# Solvation enthalpy, entropy and volume: constant pressure against constant volume

Placing a solute molecule at a fixed point in a liquid costs the same free energy at constant pressure and at constant volume, but the entropy change can differ between the two conditions. This page derives that difference, and it connects the fixed-point quantities to the partial molecular volume and to Henry's constant.

## Premises and conventions

- The solvent is a stable, homogeneous liquid of $N_1$ molecules with short-range interactions. Its expansivity and compressibility are
$$\alpha=\left(\frac{\partial\ln V}{\partial T}\right)_P,\qquad \kappa=-\left(\frac{\partial\ln V}{\partial P}\right)_T>0 .$$
- The solute is neutral, does not dissociate, and is infinitely dilute. Corrections to its chemical potential are smooth in the solute density $N_2/V$ and vanish with it.
- The solute's centre of mass moves classically, with thermal wavelength $\Lambda\propto T^{-1/2}$. The gas phase is ideal.
- Quantities are per molecule until the illustration, which is per mole with $R=N_Ak$.
- A star marks the transfer of one solute molecule from a fixed point in vacuum to a fixed point in the liquid.

Let $Z_0(T,V)$ be the partition function of the pure solvent, $Z_{\rm fix}(T,V)$ that of the solvent with one solute centre held fixed, and $q(T)$ the internal partition function of the isolated solute. The solvation free energy at constant volume is

$$w=-kT\ln\frac{Z_{\rm fix}}{q\,Z_0}.$$

For a large system $w$ depends on $T$ and the density $N_1/V$, or equivalently on $T$ and $P$.

## Step 1: release the solute

A free solute centre can sit anywhere in $V$, and its momentum integral gives $\Lambda^{-3}$. Each dilute solute therefore contributes a factor $Vq\,e^{-w/kT}/\Lambda^3$. With $N_2$ identical solutes,

$$Z=\frac{Z_0}{N_2!}\left(\frac{Vq\,e^{-w/kT}}{\Lambda^3}\right)^{N_2}.$$

Take $-kT\ln Z$, use Stirling's formula for $N_2!$, and differentiate with respect to $N_2$ at fixed $T,V,N_1$:

$$\mu_2=w+kT\ln\frac{N_2\Lambda^3}{Vq}. \tag{1}$$

In the ideal gas $w=0$ and the solute density is $p/kT$, where $p$ is its partial pressure, so

$$\mu_g=kT\ln\frac{p\Lambda^3}{kT\,q}. \tag{2}$$

## Step 2: the free energy is the same in both ensembles

Let $A_0(T,V)$ be the solvent's Helmholtz energy. With the fixed solute present, and the isolated solute's own free energy subtracted, it becomes $A_1=A_0+w$. The Gibbs energy $G_i(T,P)$ is the minimum of $A_i+PV$ over $V$.

Let $V_0$ be the minimising volume without solute. Since $(\partial^2A_0/\partial V^2)_T=1/(\kappa V_0)$, a small change $\delta=V-V_0$ gives, to leading order in $1/V_0$,

$$A_1+PV=G_0+w(V_0)+\left(\frac{\partial w}{\partial V}\right)_T\delta+\frac{\delta^2}{2\kappa V_0}.$$

The minimum lies at $\delta=-\kappa V_0(\partial w/\partial V)_T$. Because $(\partial V/\partial P)_T=-\kappa V_0$, the chain rule turns this into

$$\delta=\left(\frac{\partial w}{\partial P}\right)_T\equiv\Delta V^* . \tag{3}$$

This is the volume change on insertion at constant pressure. It stays finite as the system grows, because $w$ depends on $V$ through $N_1/V$. Inserting it, with $(\partial w/\partial V)_T=-\Delta V^*/(\kappa V_0)$, gives

$$G_1-G_0=w-\frac{(\Delta V^*)^2}{2\kappa V_0}\;\longrightarrow\;w\qquad(V_0\to\infty).$$

Hence $\Delta G^*$ at constant $P$ equals $\Delta A^*$ at constant $V$, when both start from the same state of the solvent.

## Step 3: solvation volume

The partial molecular volume at infinite dilution is $V_2^\infty=(\partial\mu_2/\partial P)_{T,N_1,N_2}$. In equation (1) $w$ and $V$ depend on $P$, and $-kT(\partial\ln V/\partial P)_T=kT\kappa$. Therefore $V_2^\infty=\Delta V^*+kT\kappa$, or

$$\boxed{\Delta V^*=V_2^\infty-kT\kappa}$$

The term $kT\kappa$ belongs to the released solute, whose translational free energy depends on the volume available to it.

## Step 4: solvation enthalpy

The Gibbs–Helmholtz relation at constant pressure and composition reads $H=-T^2\,\partial(\mu/T)/\partial T$. Applied to $w$ it defines

$$\Delta H^*=-T^2\left(\frac{\partial(w/T)}{\partial T}\right)_P .$$

For the dissolved solute, equation (1) contains $\ln\Lambda^3$, with temperature derivative $-3/(2T)$, and $-\ln V$, with derivative $-\alpha$. Thus

$$H_2=\Delta H^*+\tfrac32kT+\alpha kT^2+kT^2\frac{d\ln q}{dT}.$$

For the gas, equation (2) at fixed $p$ contains $-\ln T$ in place of $-\ln V$, which gives

$$H_g=\tfrac52kT+kT^2\frac{d\ln q}{dT}.$$

The enthalpy of solution is $\Delta H_{\rm sol}=H_2-H_g=\Delta H^*-kT+\alpha kT^2$. Rearranged,

$$\boxed{\Delta H^*=\Delta H_{\rm sol}+kT(1-\alpha T)}$$

## Step 5: connection to Henry's constant

Define $K_H=\lim_{x\to0}p/x$, where $x$ is the solute mole fraction in the liquid, held at pressure $P$. At infinite dilution $N_2/V=x/v_1$, with $v_1=V/N_1$ the solvent volume per molecule. Setting $\mu_2=\mu_g$ gives

$$K_H=\frac{kT}{v_1}\,e^{w/kT},\qquad w=kT\ln\frac{K_Hv_1}{kT}. \tag{4}$$

Differentiate the logarithm at constant $P$:

$$\left(\frac{\partial\ln K_H}{\partial T}\right)_P=\frac1T-\alpha-\frac{\Delta H^*}{kT^2}.$$

Multiplying by $-kT^2$ produces $\Delta H^*-kT+\alpha kT^2$, which is the enthalpy of solution from Step 4:

$$\boxed{\Delta H_{\rm sol}=-kT^2\left(\frac{\partial\ln K_H}{\partial T}\right)_P}$$

## Step 6: the two solvation entropies

By Step 2 the same function $w$ is the free energy change in both ensembles. The entropy changes are its temperature derivatives along different paths:

$$\Delta S_P^*=-\left(\frac{\partial w}{\partial T}\right)_P,\qquad \Delta S_V^*=-\left(\frac{\partial w}{\partial T}\right)_V .$$

At constant solvent volume $0=d\ln V=\alpha\,dT-\kappa\,dP$, so $(\partial P/\partial T)_V=\alpha/\kappa$. The chain rule and equation (3) give

$$\left(\frac{\partial w}{\partial T}\right)_V=\left(\frac{\partial w}{\partial T}\right)_P+\frac{\alpha}{\kappa}\,\Delta V^* ,$$

and hence

$$\boxed{\Delta S_P^*-\Delta S_V^*=\frac{\alpha}{\kappa}\,\Delta V^*}$$

The constant-pressure insertion also expands the liquid by $\Delta V^*$. By the Maxwell relation $(\partial S/\partial V)_T=(\partial P/\partial T)_V=\alpha/\kappa$, this expansion carries exactly the entropy in the box.

The energy change at constant volume is $\Delta E_V^*=w+T\Delta S_V^*$, while $\Delta H^*=w+T\Delta S_P^*$. Their difference is

$$\Delta H^*-\Delta E_V^*=T\,\frac{\alpha}{\kappa}\,\Delta V^* .$$

It cancels the difference in $T\Delta S^*$, which leaves the free energy unchanged.

## Illustration: a model of hydrogen in rinse water

Consider a model of hydrogen dissolved in water for rinsing wafers, at 350 K and a fixed liquid pressure. All parameters in this table are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| Partial molar volume $V_2^\infty$ | 26 cm³/mol |
| Solvent molar volume $v_1$ | 18.5 cm³/mol |
| Expansivity $\alpha$ | 6 × 10⁻⁴ K⁻¹ |
| Compressibility $\kappa$ | 0.45 GPa⁻¹ |
| Henry's constant $K_H$ | 7.5 GPa |
| $-(\partial\ln K_H/\partial T)_P$ | 0.003 K⁻¹ |

**Volume.** The translational term is $RT\kappa$ = 1.31 cm³/mol, so $\Delta V^*$ = 24.7 cm³/mol.

**Enthalpy.** Henry's constant gives $\Delta H_{\rm sol}$ = 3.06 kJ/mol. Adding $RT(1-\alpha T)$ = 2.30 kJ/mol yields $\Delta H^*$ = 5.35 kJ/mol.

**Free energy.** Equation (4), written per mole, gives $\Delta G^*=\Delta A^*$ = 11.2 kJ/mol.

**Entropy.** At constant pressure $\Delta S_P^*=(\Delta H^*-\Delta G^*)/T$. With $\alpha/\kappa$ = 1.33 MPa/K, the ensemble difference is $(\alpha/\kappa)\Delta V^*$ = 32.9 J/(mol K).

| Quantity | Constant $P$ | Constant $V$ |
|---|---|---|
| Free energy, kJ/mol | 11.2 | 11.2 |
| Entropy, J/(mol K) | −16.8 | −49.8 |
| Enthalpy ($P$) or energy ($V$), kJ/mol | 5.35 | −6.17 |

In this model the solvation enthalpy at constant pressure is positive and the solvation energy at constant volume is negative, although both belong to the same solvation free energy.

The curves for $\Delta H^*$ and $\Delta E_V^*$ meet at $\alpha=0$ and separate as the expansivity grows. They are plotted with the common free energy against $\alpha$ at 350 K, with the other parameters of the table held fixed. The free energy stays constant and $\Delta H^*$ falls only slightly, while $\Delta E_V^*$ changes sign at $\alpha$ = 2.95 × 10⁻⁴ K⁻¹.

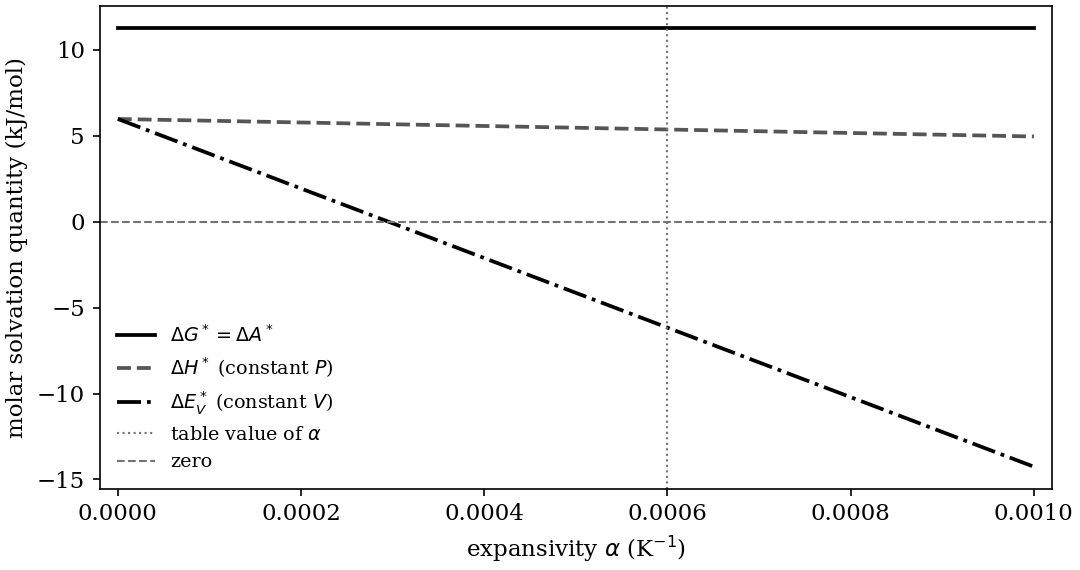

